# Spin uncoupling in the partition function of a $^2\Pi$ molecule

## The model and the claim

A rigid diatomic molecule with unlike nuclei is in one vibrational level of an isolated $^2\Pi$ term. Angular momenta are in units of $\hbar$. The unit vector $\mathbf n$ points along the bond, the orbital projection on it is $\Lambda=\pm1$, and the spin is $S=\tfrac12$. With $\mathbf J$ the total angular momentum apart from nuclear spin, $\mathbf N=\mathbf J-\mathbf S$ obeys $\mathbf n\cdot\mathbf N=\Lambda$, so $N\ge1$. The Hamiltonian is

$$H=B(\mathbf N^2-1)+A\Lambda\,\mathbf n\cdot\mathbf S .$$

Here $A$ is the spin–orbit constant, and $B=\hbar^2/2\mu r^2$ for reduced mass $\mu$ and bond length $r$. Both are energies. The energy zero is the multiplet centre, midway between the values $\pm A/2$ of the spin–orbit term.

The two signs of $\Lambda$ are uncoupled and related by reflection. We therefore set $\Lambda=1$ and give each level the weight $2(2J+1)$. Nuclear spin states are not counted. Define

$$x=J+\tfrac12,\qquad u=x^2-1,\qquad Y=\frac AB,\qquad \Delta=|A-2B|,$$

$$\beta=\frac1{kT},\qquad y=\beta B=\frac{\theta_r}{T},\qquad a=\frac{A}{2kT},\qquad D=a-y .$$

The weight is then $4x$, and $|D|=\Delta/2kT$. Each route will give the Hill–Van Vleck levels for $J\ge\tfrac32$,

$$F_\mp=B\left[(J+\tfrac12)^2-1\right]\mp\frac B2\sqrt{4(J+\tfrac12)^2+Y(Y-4)},\tag{1}$$

and the partition function for $y\to0$ at fixed $a$,

$$q=\frac4y\cosh a\left[1+\frac BA\tanh a-\frac y6\right]+O(y).\tag{2}$$

At $A=0$, the term $(B/A)\tanh a$ stands for its limit $y/2$.

## Route 1: find the levels, then sum them

### The levels

Use the basis of Hund's case (b), in which $N$ is definite. For $J\ge\tfrac32$ there are two states, $N=x-1$ and $N=x$, with rotational energies $B(u-x)$ and $B(u+x)$.

> **Predict.** What is $(\mathbf n\cdot\mathbf S)^2$, and which matrix element can it supply?

For spin one-half it equals $\tfrac14$, which supplies the off-diagonal element once the diagonal ones are known. By the projection theorem, $\mathbf n$ acts within one $N$ as $\mathbf N/[N(N+1)]$. The product $\mathbf N\cdot\mathbf S$ is $N/2$ for $J=N+\tfrac12$ and $-(N+1)/2$ for $J=N-\tfrac12$. The diagonal elements of $\mathbf n\cdot\mathbf S$ are thus $1/(2x)$ and $-1/(2x)$.

Being a scalar, $\mathbf n\cdot\mathbf S$ conserves $J$ and its space-fixed projection. Its off-diagonal element therefore has squared modulus $\tfrac14-1/(4x^2)=u/(4x^2)$. With phases that make it real, the block of $H$ is

$$H_J=Bu\,\mathbb 1+\begin{pmatrix}\dfrac A{2x}-Bx&\dfrac{A\sqrt u}{2x}\\ \dfrac{A\sqrt u}{2x}&Bx-\dfrac A{2x}\end{pmatrix}.\tag{3}$$

The eigenvalues of the traceless part have the square

$$\left(\frac A{2x}-Bx\right)^2+\frac{A^2u}{4x^2}=\frac{A^2}4-AB+B^2x^2=\frac{\Delta^2}4+B^2u .$$

The middle form equals $(B^2/4)[4x^2+Y(Y-4)]$, which proves (1). The last form gives

$$F_\mp=Bu\mp\sqrt{\Delta^2/4+B^2u}.\tag{4}$$

For $J=\tfrac12$ the state $N=0$ is absent. The remaining state, $N=1$, has energy $B-A/2$ and Boltzmann factor $e^D$.

> **Predict.** At low $J$, which branch has the smaller rotational constant?

The lower one does. For $4B^2u\ll\Delta^2$, expanding the root gives

$$F_\mp\approx\mp\frac\Delta2+B_{\rm eff}\,u,\qquad B_{\rm eff}=B\left(1\mp\frac B\Delta\right).\tag{5}$$

For $|A|\gg B$ this becomes $B_{\rm eff}\approx B(1\mp B/|A|)$. Thermally occupied levels have $u$ of order $1/y$, so (5) covers them when $BkT\ll\Delta^2$.

### The sum

Adding both branches of (4) and the single $J=\tfrac12$ level gives

$$q=4e^D+\sum_{x=2}^\infty g(x),\qquad g(x)=8x\,e^{-yu}\cosh\sqrt{D^2+y^2u}.\tag{6}$$

First integrate $g$ from $x=1$. With $w=yu$ and $dw=2yx\,dx$,

$$q_{\rm int}=\frac4y\int_0^\infty e^{-w}\cosh\sqrt{D^2+yw}\;dw .$$

> **Predict.** Does expanding this integrand in $y$ require a large $\Delta$?

It does not, because $\cosh\sqrt z$ is a power series in $z$ that converges everywhere. The hyperbolic cosine equals $\cosh D+yw\sinh D/(2D)+O(y^2)$. The integrals of $e^{-w}$ and $we^{-w}$ are both 1, and $y/(2|D|)=B/\Delta$, so

$$q_{\rm int}=\frac4y\cosh\frac\Delta{2kT}\left[1+\frac B\Delta\tanh\frac\Delta{2kT}\right]+O(y).\tag{7}$$

Integrating the two ladders (5) instead gives

$$\frac2y\left[\frac{e^{|D|}}{1-B/\Delta}+\frac{e^{-|D|}}{1+B/\Delta}\right],$$

which agrees with (7) to first order in $B/\Delta$. The tanh term is positive because the more populated ladder is the more closely spaced one.

> **Predict.** The tanh term contributes to $q$ at order $y^0$. Can the difference between sum and integral be dropped at that order?

It must be kept. The Euler–Maclaurin formula gives

$$\sum_{x=2}^\infty g(x)=q_{\rm int}-\tfrac12g(1)-\tfrac1{12}g'(1)+O(y),$$

since the third and higher derivatives of $g$ at $x=1$ are $O(y)$. Here $g(1)=8\cosh D$ and $g'(1)=8\cosh D+O(y)$. Including the term $4e^D$ of (6),

$$q=q_{\rm int}+4\sinh D-\tfrac23\cosh D+O(y).\tag{8}$$

Now $\cosh D+y\sinh D=\cosh a+O(y^2)$, and $D$ may be replaced by $a$ in the terms of order $y^0$. Hence

$$q=\frac4y\cosh a+\frac{2\sinh a}a-\frac23\cosh a+O(y).\tag{9}$$

Since $y/(2a)=B/A$, this is (2).

## Route 2: expand the trace without diagonalising

### Splitting the Hamiltonian

Use the basis of Hund's case (a), in which $\Sigma=\mathbf n\cdot\mathbf S=\pm\tfrac12$ and $\Omega=1+\Sigma$ are definite and $J\ge\Omega$. Let $\perp$ denote components perpendicular to the bond. Then $\mathbf N^2-1=(\mathbf J_\perp-\mathbf S_\perp)^2$, with $\mathbf J_\perp^2=J(J+1)-\Omega^2$ and $\mathbf S_\perp^2=\tfrac12$. Thus $H=H_0+V$, where

$$H_0=A\Sigma+B\varepsilon,\qquad \varepsilon=J(J+1)-\Omega^2+\tfrac12,\qquad V=-2B\,\mathbf J_\perp\cdot\mathbf S_\perp .$$

The operator $V$ uncouples the spin from the bond by reversing $\Sigma$. The ladder-operator rules give its element between $\Omega=\tfrac12$ and $\Omega=\tfrac32$ the modulus $B\sqrt{J(J+1)-\tfrac34}=B\sqrt u$. The values of $\beta H_0$ in these two states are $yu-D$ and $yu+D$ respectively.

### The trace with the spin held to the bond

Each value of $\Omega$ requires the sum $Z=\sum_{J\ge\Omega}2x\,e^{-y\varepsilon}$. Consider the identity

$$e^{-y(J^2-\Omega^2)}-e^{-y[(J+1)^2-\Omega^2]}=2\sinh(yx)\,e^{-y\varepsilon}.$$

> **Predict.** What does the left side sum to, starting from $J=\Omega$?

It telescopes to 1 for either $\Omega$. On the right, expand $2\sinh(yx)=2yx+y^3x^3/3+\dots$ Because $\varepsilon$ is $x^2$ plus a constant, the Gaussian integral gives $\sum x^3e^{-y\varepsilon}=1/(2y^2)+O(1/y)$. The higher powers contribute $O(y^2)$ to the identity. Therefore $1=yZ+y/6+O(y^2)$.

With the factor 2 for $\Lambda$ and the spin–orbit factors $e^{\pm a}$, the partition function of $H_0$ is

$$q_0=4\cosh a\left(\frac1y-\frac16\right)+O(y).\tag{10}$$

### Releasing the spin

> **Predict.** At which order does $V$ first change the trace?

It does so at second order, because an odd number of reversals cannot restore $\Sigma$. The second-order term of the Dyson expansion of $\operatorname{Tr}e^{-\beta H}$ is

$$\frac{\beta^2}2\int_0^1\operatorname{Tr}\left[e^{-(1-s)\beta H_0}\,V\,e^{-s\beta H_0}\,V\right]ds .$$

In one block of given $J$ this equals

$$y^2u\,e^{-yu}\int_0^1\cosh[D(1-2s)]\,ds=y^2u\,e^{-yu}\,\frac{\sinh D}D .$$

Multiply by the weight $4x$ and sum. To leading order $\sum4x\,y^2u\,e^{-yu}$ is $2\int_0^\infty we^{-w}dw=2$, and $D=a+O(y)$. The contribution is

$$q_2=\frac{2\sinh a}a+O(y).\tag{11}$$

The term of order $2m$ in one block is at most $2e^{|D|-yu}(y^2u)^m/(2m)!$. Its weighted sum is of order $y^{m-1}$, so the fourth and higher orders contribute $O(y)$. Adding (10) and (11) gives (9), and hence (2).

### Reading the levels from the trace

In one block, $M=H-Bu\,\mathbb 1$ has diagonal elements $\pm(A-2B)/2$ and off-diagonal elements of modulus $B\sqrt u$. Thus $\operatorname{Tr}M=0$ and $M^2=(\Delta^2/4+B^2u)\,\mathbb 1$. Odd powers of $M$ are traceless, and the even powers sum to

$$\operatorname{Tr}e^{-\beta H_J}=2e^{-\beta Bu}\cosh\left(\beta\sqrt{\Delta^2/4+B^2u}\right).$$

This holds for every $\beta$, so its two exponents identify the levels (4), which are (1). The second-order level shifts due to $V$ are $\mp B^2u/\Delta$, which reproduces (5).

## The two coupling limits

> **Predict.** Does the high-temperature limit depend on $Y$?

It does not. Since $0<(\tanh a)/a\le1$, the bracket in (2) lies between $1-y/6$ and $1+y/3$, and it tends to 1 as $y\to0$.

- **Case (a), $|A|\gg B$.** The leading term is $(4T/\theta_r)\cosh a$. For large $|a|$ it approaches $(2T/\theta_r)e^{|a|}$, the contribution of the lower component. For $kT\gg|A|$ it approaches $4T/\theta_r$.
- **Case (b), $A\to0$.** The levels are $B[N(N+1)-1]$ with weight $4(2N+1)$. Equation (2) gives $(4/y)(1+y/3)$, which also approaches $4T/\theta_r$.

The factor 4 counts two orbital states times two spin states.

## OD compared with OH

Take two model radicals in a water-vapour process gas, labelled OH and OD. Assign each a $^2\Pi$ term with the same assumed $A/hc$ = −140 cm⁻¹ and the same assumed bond length of 0.1 nm. The results below belong to this model. The given masses of O, H and D are 15.995, 1.008 and 2.014 amu. At 300 K, $a$ = −0.336.

> **Predict.** Is $q_{\rm OD}/q_{\rm OH}$ above or below the ratio of the reduced masses?

| Quantity | Model OH | Model OD |
|---|---|---|
| $B/hc$ in cm⁻¹ | 17.8 | 9.42 |
| $Y$ | −7.88 | −14.9 |
| Lower $B_{\rm eff}/hc$ from (5), in cm⁻¹ | 16.0 | 8.87 |
| Upper $B_{\rm eff}/hc$ from (5), in cm⁻¹ | 19.6 | 9.98 |
| $y$ | 0.0853 | 0.0452 |
| Uncoupling term $(B/A)\tanh a$ | 0.0411 | 0.0218 |
| $q_{\rm int}$ from (7) | 53.19 | 97.05 |
| $q$ from (2) | 50.92 | 94.87 |
| $q$ from the direct sum (6) | 50.88 | 94.85 |

The prefactor $(4/y)\cosh a$ alone would give the reduced-mass ratio, 1.886. The bracket in (2) is $1+y[(\tanh a)/(2a)-\tfrac16]$. Here $(\tanh a)/a>\tfrac13$, so the bracket grows with $y$ and is larger for OH. The ratio therefore falls below the reduced-mass ratio: it is 1.863 from (2) and 1.864 from the direct sums.

The expansion (2) merges with the direct sum (6) as the temperature rises, and does so sooner for OD, whose $y$ is smaller. The figure shows both divided by the prefactor $(4/y)\cosh a$, with $A/hc$ = −140 cm⁻¹ and the bond length of 0.1 nm held fixed. At 300 K the correction to the prefactor is positive and larger for OH, while at the cold end $y$ is no longer small and (2) overestimates $q$.

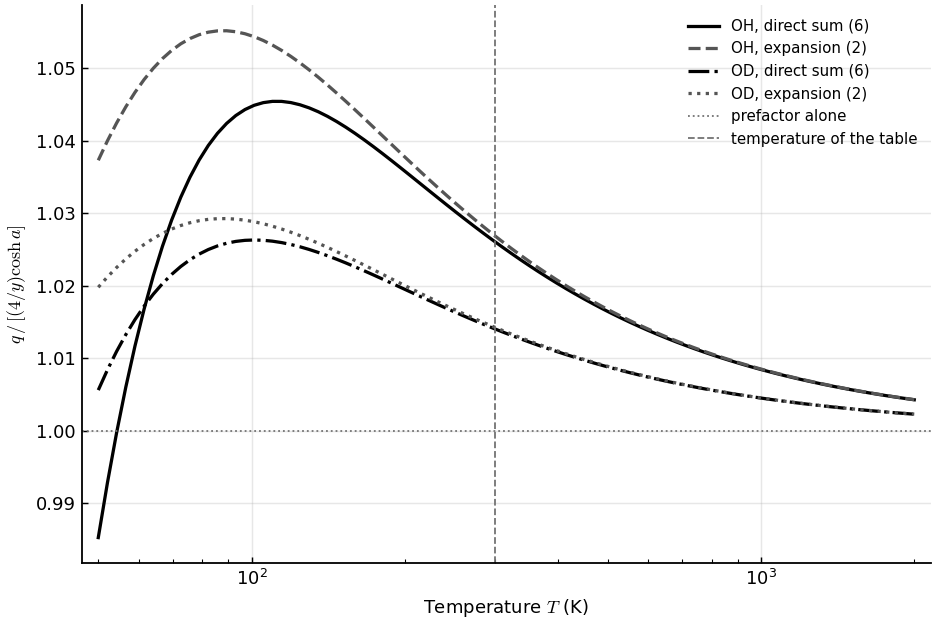

The integral (7) exceeds the direct sum for both radicals. With $A<0$ we have $D<0$, and both end terms in (8) are negative.

## What each route assumes

**Both routes** assume the stated Hamiltonian, with $A$ and $B$ independent of $J$, one vibrational level, degenerate $\Lambda$ pairs and a Boltzmann distribution over the internal levels. Within this model, (1) holds for every $Y$. Equation (2) requires $y\to0$ at fixed $a$. The effective constants (5) require $4B^2u\ll\Delta^2$, which for thermal levels with $|A|\gg B$ means $BkT\ll A^2$.

**Route 1** uses the projection theorem and needs the full spectrum, with the single $J=\tfrac12$ level counted separately. It also needs a smooth summand for the Euler–Maclaurin formula. Adding the two branches before expanding provides one, even at $\Delta=0$.

**Route 2** uses the ladder-operator elements in the molecular frame and needs no eigenvalues of $H$ to reach (2). Its expansion parameter is $\beta B\sqrt u$, which is of order $\sqrt y$ for thermal levels. It therefore requires the uncoupling element to be small compared with $kT$, and places no condition on its size relative to $\Delta$.